TWO-COLOUR PYROMETRY: MARGIN COMMENTS ON THE GREY-EMISSION ERROR

The statement under comment. A ratio pyrometer views a wafer at absolute temperature T through two narrow channels, λ1 < λ2. It assumes equal emissivities in both and reports Tr. If the emissivities are ε1 and ε2, then

1/T − 1/Tr = (Λ/c2) ln(ε1/ε2), with Λ = λ1λ2/(λ2 − λ1) and c2 = hc/kB.

Premises: Wien's law holds in both channels, the detector receives the wafer's own emission without reflected lamp light, and the gain ratio of the channels has been calibrated on a black body. Write r = ε1/ε2.

The running case is oxide-coated silicon at T = 1300 K, with channels at 800 nm and 1000 nm and r = 1.15 through interference in the oxide. Then Λ = 4000 nm and c2 = 0.01439 m·K.

Comment 1, on the sign

In Wien's law the signal of channel i, after calibration, is proportional to εi λi⁻⁵ exp(−c2/(λiT)). The ratio of signal 1 to signal 2 is therefore

r (λ2/λ1)⁵ exp(−c2/(ΛT)),

because 1/λ1 − 1/λ2 = 1/Λ. The instrument sets this equal to the grey expression (λ2/λ1)⁵ exp(−c2/(ΛTr)). The fifth powers cancel, and the logarithm gives ln r − c2/(ΛT) = −c2/(ΛTr), which is the statement.

For r > 1 the short-wave channel is too bright for a grey body at T. A larger short-wave share means a hotter grey body, so Tr > T.

Comment 2, on the error in kelvin

The statement gives a difference of reciprocals. Put u = (Λ/c2) ln r. Then

Tr = T/(1 − uT), and Tr − T = uT²/(1 − uT).

In the running case Tr = 1369.2 K, an error of +69.2 K. A finite positive reading requires uT < 1.

If Planck's law replaces Wien's both in the emission and in the instrument's inversion, the reading in this case changes by less than a tenth of a kelvin.

Comment 3, on what cancels

Multiply ε1 and ε2 by the same factor: r stays the same, and so does Tr. The emissivities may be small, unknown or drifting, provided their ratio is fixed.

A drift of the gain ratio does not cancel. If the gain of channel 1 rises by a fraction g relative to channel 2, the instrument sees r(1 + g) in place of r. In the running case g = 1 percent adds 5.2 K to the reading.

Comment 4, on the price of cancellation

Let a one-colour pyrometer at λi use the emissivity setting εs. Equating εi exp(−c2/(λiT)) with εs exp(−c2/(λiTi)) gives its reading Ti:

1/T − 1/Ti = (λi/c2) ln(εi/εs).

Divide by λi and subtract the result for channel 2 from that for channel 1. The setting εs drops out, and

1/Tr = Λ [1/(λ1T1) − 1/(λ2T2)].

The reciprocal of the ratio reading is thus Λ times the difference between the reciprocal one-colour readings, each divided by its wavelength. For the same logarithmic error, the ratio instrument's shift in reciprocal temperature exceeds that of the one-colour instrument at λ1 by the factor Λ/λ1 = λ2/(λ2 − λ1), here 5.0.

Comment 5, on wavelengths that approach each other

Two cases must be kept apart. If r is a fixed number other than 1, u grows in proportion to Λ and diverges as λ2 → λ1. A fixed gain error behaves in this way.

If r comes from a smooth, nonzero emissivity curve ε(λ), r itself tends to 1. Since 1/Λ = 1/λ1 − 1/λ2,

Λ ln r = [ln ε(λ1) − ln ε(λ2)] / (1/λ1 − 1/λ2).

This is the slope of the secant through two points of ln ε, plotted against 1/λ. When the channels merge, the secant becomes the tangent and u tends to a finite value, (1/c2) d ln ε/d(1/λ).

Comment 6, on how an oxide makes r differ from 1

Take a transparent oxide of thickness d and index n on opaque silicon of index nSi, viewed at normal incidence. The model uses assumed real indexes n = 1.45 and nSi = 3.7, equal in both channels. By Kirchhoff's law the emissivity is one minus the reflectance. With φ = 2πnd/λ, the sum over multiple reflections gives the reflected amplitude

ρ = (a + b e^(2iφ))/(1 + ab e^(2iφ)), a = (1 − n)/(1 + n), b = (n − nSi)/(n + nSi),

and 1 − |ρ|² reduces to

ε = 4nSi / [(1 + nSi)² cos²φ + (n + nSi/n)² sin²φ].

For 1 < n < nSi the first bracket exceeds the second, since (1 + nSi) − (n + nSi/n) = (n − 1)(nSi − n)/n > 0. Emissivity is therefore lowest at φ = π and highest at φ = 3π/2.

A thickness d = 342.6 nm gives r = 1.15. There φ2 = 0.994 π, just short of the minimum, and φ1 = 1.24 π, on the rising flank. The oxide leaves the long-wave channel dim and brightens the short-wave one.

The curvature will be needed below. Let P be half the sum and Q half the difference of (1 + nSi)² and (n + nSi/n)². Then ε = 4nSi/(P + Q cos 2φ), and

d² ln ε/dφ² = 4Q (P cos 2φ + Q)/(P + Q cos 2φ)².

Both phases lie between 3π/4 and 5π/4, where cos 2φ > 0. Hence ln ε is convex in φ, and so in 1/λ, throughout the interval between the channels.

Comment 7, a question of response

Start from the running case, with its error of +69.2 K. Change one thing at a time. Does the reading error rise, fall or change sign, and by how much?

(a) Both emissivities fall to 0.8 of their values.
(b) The wafer is heated to 1400 K, with r unchanged.
(c) The long-wave channel moves to 900 nm, with r held at 1.15.
(d) The same channel moves, but the oxide film of comment 6 determines r.
(e) The emissivity ratio is inverted, to 1/1.15.
(f) The oxide of comment 6 grows by 10 nm.
(g) A controller holds the reading, in place of the wafer, at 1300 K.

First by reasoning.

(a) The ratio of signals is untouched, so the error stays. A one-colour instrument at λ1 that was set correctly before the change would now read low, because it takes a weaker signal for a colder wafer.

(b) The quantity u does not contain T. In uT²/(1 − uT) the numerator grows as T² and the denominator shrinks, so the error rises faster than T².

(c) The spacing halves, Λ grows and ln r is held. The error rises, and by more than the factor in Λ, because the denominator shrinks too.

(d) Two effects compete: Λ grows while r moves towards 1. The secant settles the matter. Its end at λ1 stays in place, and its other end slides along a convex curve towards it, so the secant steepens. The error rises. It rises less than in (c), because the new channel sits higher on the rising flank and r has dropped.

(e) The short-wave channel is now too dim, and u changes sign. The instrument reads low. The denominator becomes 1 + |u|T, so the error is smaller in size than the original one.

(f) A thicker film increases both phases. At φ1 the emissivity climbs; at φ2, just before the minimum, it starts by falling. Both motions raise r, so the error starts to rise.

(g) At 1300 K the wafer would give too high a reading. The controller therefore cools it until the reading fits, and the wafer ends up too cold.

Then by calculation, with errors Tr − T.

(a) Error +69.2 K, unchanged. The one-colour instrument shifts by -20.6 K.

(b) Error +80.5 K. It has grown by a factor 1.165, against 1.160 for a pure T² law.

(c) Λ = 7200 nm, error +130.0 K.

(d) The film gives r = 1.118, error +101.4 K. If the long-wave channel moves all the way to λ1, the error tends to +127.2 K and stays finite. With r held at 1.15, the condition uT < 1 would fail before the channels met.

The plot below shows the error against the position of the long-wave channel, with T = 1300 K and λ1 = 800 nm fixed, once for r held at 1.15 and once for r set by the oxide of thickness 342.6 nm. The two curves coincide at 1000 nm and separate as the channels approach each other. With r held, the error climbs ever more steeply; with the film, it stays below its finite limit, marked by the horizontal line.

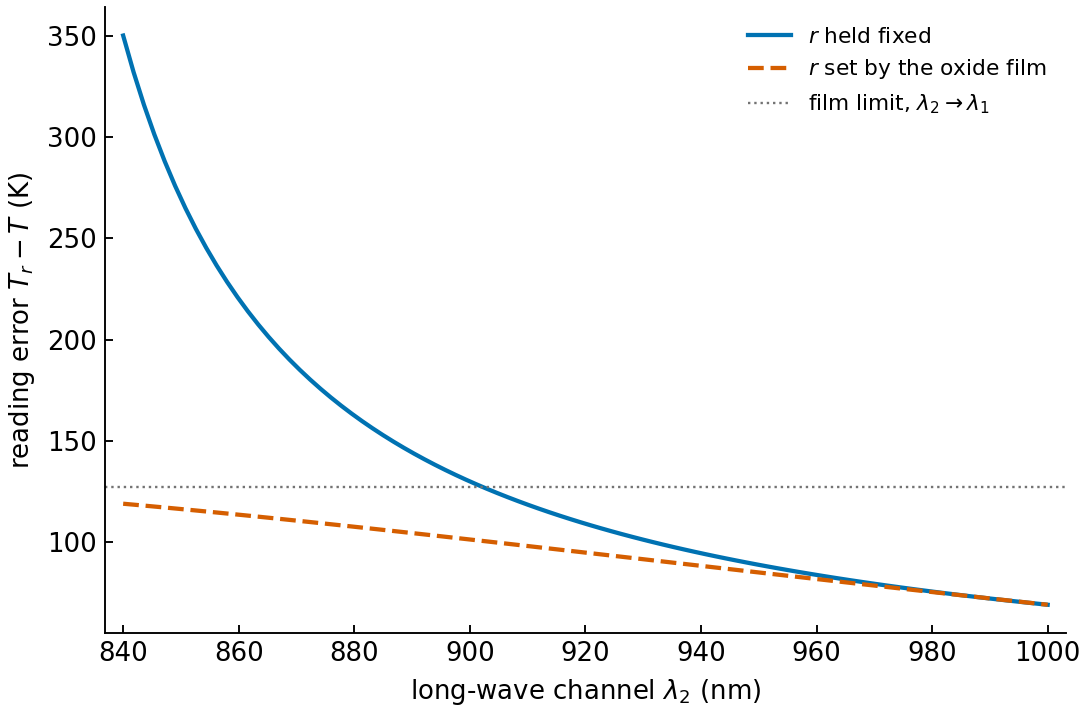

(e) Error -62.5 K.

(f) The film gives r = 1.191, error +87.8 K. The added 10 nm of oxide raises the reading by 18.6 K at the same wafer temperature.

(g) Solving the statement for T at the fixed reading Ts gives T = Ts/(1 + uTs) = 1237.5 K. The wafer is 62.5 K too cold. This is the size found in (e), because both cases contain the same expression.

Comment 8, on what case (g) does to the anneal

Let a thermally activated process run at a rate proportional to exp(−Ea/(kBT)). At a held reading Ts, the pyrometer error multiplies the intended rate by

exp[−(Ea/kB)(1/T − 1/Ts)] = exp[−(Ea/kB)(Λ/c2) ln r] = r^(−EaΛ/(hc)),

since kBc2 = hc. The set temperature has dropped out: for given r, Λ and Ea, the factor is the same at every set point within the premises.

For a model process with an assumed activation energy Ea = 3.5 eV, the exponent is −11.3 and the rate falls to 0.206 of its intended value. The exponent compares Ea with hc/Λ, which is the difference between the photon energies of the two channels. Moving the long-wave channel towards a fixed λ1 reduces that difference and, at fixed r > 1, makes the process slower still.